# Reflectance of a linearly chirped multilayer

A long lossless multilayer whose Bragg detuning $q$ passes linearly through zero with depth $z$, and whose coupling $\kappa$ is constant, has the reflectance

$$R=1-\exp\!\left(-\frac{\pi\kappa^2}{|dq/dz|}\right).$$

**Conventions.** An s-polarised plane wave with time factor $e^{-i\omega t}$, vacuum wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$ arrives at the grazing angle $\theta$, measured from the surface in vacuum. Each period, of thickness $d$, consists of a heavy layer of thickness $fd$ and a light layer of thickness $(1-f)d$. The layers are nonmagnetic, their interfaces are flat and sharp, and $f$ is the same at all depths. The refractive indices are $1-\delta_h$ and $1-\delta_l$, with small real decrements and $\Delta\delta=\delta_h-\delta_l>0$, so that the susceptibility is $\chi=-2\delta$ to first order. With a prime for $d/dz$, the electric field $\psi(z)$ obeys

$$\psi''+k^2\left[\sin^2\theta+\chi(z)\right]\psi=0. \tag{1}$$

The mean susceptibility and the normal wavenumber, taken to be real, are

$$\chi_0=-2\left[f\delta_h+(1-f)\delta_l\right],\qquad k_z=k\sqrt{\sin^2\theta+\chi_0}.$$

The stack is taken to lie between two half-spaces of susceptibility $\chi_0$. Refraction is therefore contained in $k_z$, while reflection at a step from vacuum to the mean medium is not counted in $R$.

## Beside the symbols $q$ and $\kappa$

**Problem 1.** Let the period $d(z)$ vary slowly. Reduce (1) to two first-order equations for a forward and a backward envelope, and identify the detuning and the coupling.

**Solution.** Count the periods with a phase $\varphi(z)$ defined by $\varphi'=2\pi/d(z)$, with $\varphi=0$ at the centre of a light layer. The susceptibility is a rectangular wave in $\varphi$, whose Fourier series begins

$$\chi=\chi_0+2\chi_1\cos\varphi+\dots,\qquad \chi_1=\frac{1}{2\pi}\int_{-\pi(1-f)}^{\pi(1-f)}2\Delta\delta\,\cos\varphi\,d\varphi=\frac{2\Delta\delta}{\pi}\sin\pi f .$$

Two envelopes need two defining relations. Choose

$$\psi=Ae^{i\varphi/2}+Be^{-i\varphi/2},\qquad \psi'=ik_z\left(Ae^{i\varphi/2}-Be^{-i\varphi/2}\right).$$

Solve these for $A$ and $B$, differentiate, and use (1). With $p(z)=k^2(\chi-\chi_0)/2k_z$ and $q=k_z-\varphi'/2$, the result is

$$A'=iqA+ip\left(A+Be^{-i\varphi}\right),\qquad B'=-iqB-ip\left(B+Ae^{i\varphi}\right).$$

Now assume that the envelopes change little in one period near resonance, and that no higher harmonic resonates anywhere in the stack, so that $k_zd/\pi$ stays below 2. The coefficients may then be averaged over $\varphi$. The mean of $p$ is zero and the mean of $pe^{\pm i\varphi}$ is $k^2\chi_1/2k_z$, which gives

$$A'=iqA+i\kappa B,\qquad B'=-iqB-i\kappa A, \tag{2}$$

$$q=k_z-\frac{\pi}{d(z)},\qquad \kappa=\frac{k^2\chi_1}{2k_z}. \tag{3}$$

The premise of slow envelopes reads $\kappa d\ll1$ and $|q|d\ll1$ in the resonant region. Equations (2) are adopted as the model for the whole stack. At fixed wavelength and angle, $\kappa$ does not depend on depth, because $f$ does not.

> The detuning $q$ is half the mismatch $Q=2k_z-2\pi/d$ between the scattering vector and the reciprocal period. Written with $Q$, the exponent of the reflectance formula is $2\pi\kappa^2/|Q'|$.

## Beside the modulus bars

**Problem 2.** Show that (2) conserves flux, that the sign of the chirp does not affect $R$, and that an infinite linear chirp has a single dimensionless parameter.

**Solution.** The flux along $z$ is proportional to $\mathrm{Im}(\psi^*\psi')=k_z(|A|^2-|B|^2)$. For real $q$ and $\kappa$, equations (2) give

$$\left(|A|^2-|B|^2\right)'=2\,\mathrm{Re}\left[i\kappa\left(A^*B+AB^*\right)\right]=0,$$

since the inner bracket is real. No wave arrives from behind, so $B=0$ at the exit. The reflectance $R=|B/A|^2_{\rm in}$ and the transmittance $T=|A_{\rm out}/A_{\rm in}|^2$ then satisfy $R+T=1$.

If $(A,B)$ solves (2) with the detuning $q(z)$, complex conjugation shows that $(A^*,-B^*)$ solves it with $-q(z)$. The moduli and the exit condition are unchanged. Rising and falling detunings therefore give the same $R$.

It is thus enough to take $q=\alpha z$ with $\alpha=|q'|>0$, measuring $z$ from the resonance. With

$$x=\sqrt{\alpha}\,z,\qquad g=\frac{\kappa}{\sqrt\alpha},$$

equations (2) become

$$\frac{dA}{dx}=ixA+igB,\qquad \frac{dB}{dx}=-ixB-igA. \tag{4}$$

For a stack that extends over all $x$, the reflectance is a function of $g$ alone.

## Beside the factor $\pi$

**Problem 3.** Find $R$ to lowest order in $g$. Then estimate $T$ for large $g$ from the decay of the wave inside the stop band.

**Solution.** To lowest order the forward wave is undepleted, $A=e^{ix^2/2}$. The second equation of (4) becomes

$$\frac{d}{dx}\left(Be^{ix^2/2}\right)=-ig\,e^{ix^2}.$$

Integrating from the exit, where $B=0$, back to the entrance gives a Fresnel integral:

$$R\simeq g^2\left|\int_{-\infty}^{\infty}e^{ix^2}dx\right|^2=\pi g^2=\frac{\pi\kappa^2}{\alpha}.$$

A weakly coupled chirped stack thus reflects like a tuned uniform stack of thickness $\sqrt{\pi/\alpha}$.

For constant $q$, the solutions of (2) vary as $e^{\pm\gamma z}$ with $\gamma^2=\kappa^2-q^2$. They are evanescent in the stop band $|q|<\kappa$, which in the chirped stack is the slab $|z|<\kappa/\alpha$. Treating each depth of this slab as locally uniform gives

$$\ln T\simeq-2\int_{-\kappa/\alpha}^{\kappa/\alpha}\sqrt{\kappa^2-\alpha^2z^2}\,dz=-\frac{\pi\kappa^2}{\alpha}.$$

> The same combination $\pi g^2$ comes from a Fresnel integral in one limit and from the area of a half-ellipse in the other. The second estimate leaves the prefactor of $T$ open, because $\gamma$ vanishes at the edges of the slab and local uniformity is lost there.

## Beside the exponential

**Problem 4.** Solve (4) for arbitrary $g$ with no wave incident from behind, and find $T$ and $R$ separately.

**Solution.** Put $A=a\,e^{ix^2/2}$ and $B=b\,e^{ix^2/2}$, so that

$$\frac{da}{dx}=igb,\qquad \frac{db}{dx}=-2ixb-iga. \tag{5}$$

Define $\nu=g^2/2$, $s=e^{-i\pi/4}x$ and, for $n=0,1,2$,

$$J_n(s)=\int_0^\infty t^{\,n+i\nu}\,e^{-t^2-2st}\,dt,$$

with the branch cut of $t^{i\nu}$ on the negative real axis. Differentiation under the integral gives $dJ_n/ds=-2J_{n+1}$. The derivative of $t^{1+i\nu}e^{-t^2-2st}$ with respect to $t$ integrates to zero, which gives $(1+i\nu)J_0=2J_2+2sJ_1$. Together these imply $d(J_1+sJ_0)/ds=-i\nu J_0$. The pair

$$a=J_1+sJ_0,\qquad b=-\tfrac{g}{2}\,e^{-i\pi/4}J_0 \tag{6}$$

therefore satisfies the first equation of (5). It also satisfies the second, both sides of which equal $-igJ_1$.

*Exit side, $x\to+\infty$.* Turn the path onto the ray $t=\tau e^{i\pi/4}$, on which $st=x\tau$ and $|t^{i\nu}|=e^{-\pi\nu/4}$. The integrals come from $\tau$ of order $1/x$, where $e^{-t^2}\to1$, and reduce to gamma functions:

$$|J_n|\simeq\frac{|\Gamma(n+1+i\nu)|}{(2x)^{n+1}}\,e^{-\pi\nu/4}.$$

Hence $b\to0$, which is the required exit condition. In $a$ the term $sJ_0$ survives, and

$$|a_{\rm out}|=\tfrac12|\Gamma(1+i\nu)|\,e^{-\pi\nu/4}.$$

*Entrance side, $x\to-\infty$.* Now $s=|x|e^{3i\pi/4}$, and the exponent $-t^2-2st=s^2-(t+s)^2$ has a saddle at $t=-s=|x|e^{-i\pi/4}$. Lead the path along the ray $t=\tau e^{-3i\pi/4}$ as far as $\tau=|x|$, and from there horizontally through the saddle to $\mathrm{Re}\,t=+\infty$. This deformation does not cross the cut, and at the corner the exponential has the modulus $e^{-2x^2}$.

On the ray, $st=|x|\tau$ as before, but now $|t^{i\nu}|=e^{3\pi\nu/4}$. The ray contributes nothing to $b$ in the limit, and it contributes to $a$ a term of modulus

$$|a_{\rm in}|=\tfrac12|\Gamma(1+i\nu)|\,e^{3\pi\nu/4}.$$

On the horizontal part, $t+s$ is real and the integrand is a Gaussian. Its contribution to $a$ vanishes in the limit, because the integrand of $a$ contains the odd factor $t+s$. Its contribution to $J_0$ is $\sqrt\pi\,e^{s^2}(-s)^{i\nu}$, where $e^{s^2}=e^{-ix^2}$ has unit modulus. Therefore

$$|b_{\rm in}|=\tfrac{g}{2}\sqrt\pi\,e^{\pi\nu/4}.$$

*Ratios.* The gamma function cancels from the transmittance, leaving $T=e^{-2\pi\nu}$. For the reflectance use $|\Gamma(1+i\nu)|^2=\pi\nu/\sinh\pi\nu$:

$$R=\frac{\pi g^2e^{-\pi\nu}}{|\Gamma(1+i\nu)|^2}=2e^{-\pi\nu}\sinh\pi\nu=1-e^{-2\pi\nu}.$$

The two results add to 1, as Problem 2 demands. Since $2\pi\nu=\pi\kappa^2/\alpha$, the infinite stack has

$$\boxed{R_\infty=1-\exp\!\left(-\frac{\pi\kappa^2}{|dq/dz|}\right)} \tag{7}$$

for every $g$. The first term of its expansion is the Fresnel result of Problem 3, and the open prefactor of $T$ is 1.

> On the entrance side $a$ varies as $(-x)^{-i\nu}$ and $b$ as $(-x)^{i\nu}e^{-ix^2}$. The amplitude ratio $r_\infty=B/A$ is therefore $\sqrt{R_\infty}\,(-x)^{2i\nu}e^{-ix^2}$ times a constant phase factor.

## Beside the word "long"

**Problem 5.** The stack ends at faces where the detunings are $q_{\rm in}$ and $q_{\rm out}$, on opposite sides of the resonance. Find the conditions under which (7) applies, and the leading correction.

**Solution.** By (2), the ratio $\rho=B/A$ obeys

$$\rho'=-i\left(\kappa\rho^2+2q\rho+\kappa\right).$$

For $|q|\gg\kappa$ the bracket has the small root $\rho\simeq-\kappa/2q$ and the reciprocal of that root. The derivative of the small root has the modulus $\kappa\alpha/2q^2$, which may be dropped beside $\kappa$ if $q^2\gg\alpha$. Under these two conditions the field is a sum of two independent waves, with $(A,B)$ proportional to $(1,\rho)$ and to $(\rho,1)$. Both conditions hold if each face is far from the resonance on the scale

$$\ell=\max\left(\frac{\kappa}{\alpha},\frac{1}{\sqrt\alpha}\right). \tag{8}$$

Each wave carries a constant flux, so to first order in $\rho$ their amplitude ratio keeps the modulus $|r_\infty|=\sqrt{R_\infty}$. If the stack is cut at the entrance, the reflection amplitude there is

$$r=\frac{r_\infty+\rho}{1+\rho\,r_\infty},\qquad |r|^2=R_\infty+2\rho\,(1-R_\infty)\,\mathrm{Re}\,r_\infty+O(\rho^2).$$

The correction oscillates with the phase of $r_\infty$, that is, with the position of the face.

For the exit face, note that $(B^*,A^*)$ solves (2) whenever $(A,B)$ does. The transfer matrix therefore has diagonal elements $u$ and $u^*$, and its determinant is 1 because the coefficient matrix of (2) is traceless. It follows that $T=1/|u|^2$ for incidence from either side, so the exit face adds a correction of the same form. To first order the two corrections add, and

$$|R-R_\infty|\le\Delta R=\sqrt{R_\infty}\,(1-R_\infty)\left(\frac{\kappa}{|q_{\rm in}|}+\frac{\kappa}{|q_{\rm out}|}\right). \tag{9}$$

> "Long" means that the stack covers both the stop band and the Fresnel zone with room to spare. The ripple caused by a face falls off as the inverse of its distance from the resonance.

## Beside the word "lossless"

**Problem 6.** Add the same small imaginary part $i\beta$ to the refractive index of both layers. How does the reflection from a resonance at a distance $L\gg\ell$ behind the entrance change?

**Solution.** The susceptibility gains $2i\beta$, so the function $p$ of Problem 1 gains the constant $i\mu$, where $\mu=k^2\beta/k_z$. After averaging, $\kappa$ is unchanged and $q$ is replaced by $q+i\mu$. The solution (6) is an entire function of $x$, so it remains a solution when $x$ is shifted by $i\mu/\sqrt\alpha$, and $B/A$ still vanishes on the exit side. At the entrance,

$$x=-\sqrt\alpha\,L+\frac{i\mu}{\sqrt\alpha},\qquad \left|e^{-ix^2}\right|^2=e^{2\,\mathrm{Im}\,x^2}=e^{-4\mu L}.$$

The modulus of the other factor in $r_\infty$, namely $(-x)^{2i\nu}$, tends to 1 for $\alpha L\gg\nu\mu$. The resonance alone, without the face terms of Problem 5, then reflects

$$R_{\rm res}=R_\infty\,e^{-4\mu L}. \tag{10}$$

The conjugation of Problem 2 turns $q+i\mu$ into $-q+i\mu$, so (10) holds for either sign of the chirp.

> For uniform absorption, "lossless" means $4\mu L\ll1$. The length in this condition is the depth of the resonance, not its width $\ell$.

## Beside "the fastest grading"

**Problem 7.** A lossless mirror must reach $R_\infty\ge R_0$ over a range of angles at one wavelength. Find the largest allowed $|d'|$ and the thinnest monotonic stack that spans a given range of periods.

**Solution.** The angle $\theta$ resonates where $k_z=\pi/d$, that is, at the period

$$d=\frac{\lambda}{2\sqrt{\sin^2\theta+\chi_0}}. \tag{11}$$

At that depth, (3) gives

$$\kappa=Cd,\qquad C=\frac{4\,\Delta\delta\,\sin\pi f}{\lambda^2},\qquad q'=\frac{\pi d'}{d^2}.$$

The exponent in (7) becomes $(\kappa d)^2/|d'|$. With $\Lambda=-\ln(1-R_0)$, the requirement is

$$|d'|\le\frac{(\kappa d)^2}{\Lambda}=\frac{C^2d^4}{\Lambda}. \tag{12}$$

One period advances the depth by $d$, so $|d'|$ is also the fractional change from one period to the next.

To use (12) at every depth, assume that $q$ may be treated as linear around each resonance. An interval of periods of width $|\Delta d|$ then needs a thickness of at least $\Lambda|\Delta d|/C^2d^4$, so the thinnest stack has equality in (12) throughout. Let the period fall from $d_t$ at the top. Integrating $dz$ and $dz/d$ gives the depth $L$ at which the period $d$ is reached and the number $N$ of periods above it:

$$L=\frac{\Lambda}{3C^2}\left(\frac1{d^3}-\frac1{d_t^3}\right),\qquad N=\frac{\Lambda}{4C^2}\left(\frac1{d^4}-\frac1{d_t^4}\right). \tag{13}$$

The second relation is the power law $d\propto(N+N_0)^{-1/4}$, with $N_0=\Lambda/4C^2d_t^4$.

On this profile $|q'|=\pi C^2d^2/\Lambda$, so every angle has the same $g=\sqrt{\Lambda/\pi}$. The fractional change of $q'$ over the length (8) is

$$\eta=\ell\left|\frac{q''}{q'}\right|=\frac{2\ell|d'|}{d}=\frac{2\kappa d}{\sqrt{\pi\Lambda}}\max(1,g),$$

and the premise of local linearity reads $\eta\ll1$.

## Beside the numbers: a depth-graded W/Si model mirror

**Problem 8.** Model a W/Si mirror at $\lambda=$ 0.05 nm by lossless layers with the assumed decrements $\delta_h=$ 5 × 10⁻⁶ for tungsten and $\delta_l=$ 8 × 10⁻⁷ for silicon, and with the assumed heavy fraction $f=$ 0.4. All results belong to this model. Require $R_0=$ 0.9 for grazing angles from $\theta_1=$ 0.008 rad to $\theta_3=$ 0.01 rad, and extend the grading until $|q|\ge m\kappa$ at both faces for all these angles, with $m=$ 4. Find the fastest grading, the size of the stack and the ripple. Then find the effect of an assumed uniform absorption index $\beta=$ 10⁻⁷.

**Solution.** The constants are $-\chi_0=$ 4.96 × 10⁻⁶, $C=$ 0.00639 nm$^{-2}$, $\Lambda=$ 2.30 and $g=$ 0.856. Equations (11) and (12) give the resonant period and the largest grading at the two ends of the range and at its middle, $\theta_2$.

| $\theta$ (rad) | $d$ (nm) | $\kappa d$ | largest change per period (%) | $\eta$ |
|---|---|---|---|---|
| 0.008 | 3.25 | 0.0677 | 0.199 | 0.0503 |
| 0.009 | 2.87 | 0.0525 | 0.120 | 0.0391 |
| 0.01 | 2.56 | 0.0420 | 0.0767 | 0.0313 |

Both $\kappa d$ and $\eta$ stay below $1/10$, in keeping with the premises of Problems 1 and 7. The shortest period sets the tightest limit, because the bound (12) scales as $d^4$.

The reflectance $R_\infty=1-\exp[-(\kappa d)^2/|d'|]$ of the lossless model at $\lambda=$ 0.05 nm is plotted against the grading $|d'|$ for the three angles of the table. Each curve stays near 1 for slow grading and falls through $R_0=$ 0.9 at the bound (12), which moves from 0.199 % per period at $\theta_1$ to 0.0767 % at $\theta_3$. On the logarithmic axis the curves have the same shape and are only shifted, because the angle enters through $(\kappa d)^2$ alone.

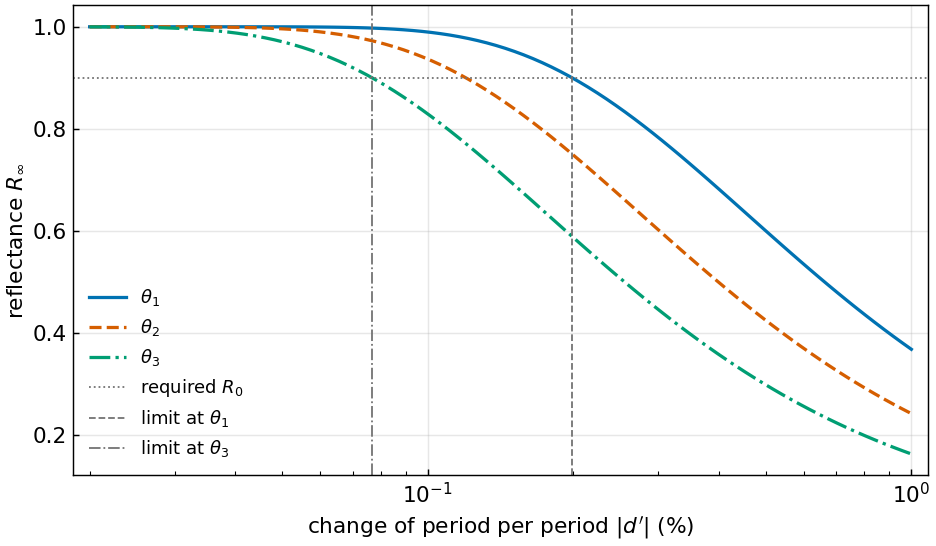

The top face must have $q=m\kappa_1$ at the angle $\theta_1$, and the bottom face must have $q=-m\kappa_3$ at $\theta_3$. By (3), the end periods are

$$d_t=\frac{d_1}{1-m\kappa_1d_1/\pi},\qquad d_b=\frac{d_3}{1+m\kappa_3d_3/\pi},$$

which gives $d_t=$ 3.56 nm and $d_b=$ 2.43 nm. The largest value of $k_zd/\pi$ in the stack is $d_t/d_3=$ 1.39, which is below 2, so no higher harmonic resonates. By (13), the stack has about 314 periods and a thickness of 886 nm.

Under the same premise of local linearity, (13), (9) and (10) give the depth of each resonance, the first-order ripple bound of the lossless stack, and the absorption factor.

| $\theta$ (rad) | $L$ (nm) | $\Delta R$ | $e^{-4\mu L}$ |
|---|---|---|---|
| 0.008 | 129 | 0.0298 | 0.429 |
| 0.009 | 381 | 0.0171 | 0.111 |
| 0.01 | 698 | 0.0283 | 0.0274 |

With the assumed absorption, the resonant reflectance falls to 0.387 at $\theta_1$ and to 0.0246 at $\theta_3$, so that this model misses the requirement. The lossless design applies over the whole range if $4\mu L\ll1$ at the deepest resonance, which means that $\beta$ must be much smaller than 2.8 × 10⁻⁸.

In the lossless model, the reflectance $R_\infty=$ 0.9 allows the period to change by at most 0.199 % per period where $\theta_1$ resonates and by at most 0.0767 % where $\theta_3$ resonates. A grading twice as fast halves the exponent in (7) and lowers the reflectance to $1-\sqrt{1-R_0}=$ 0.684.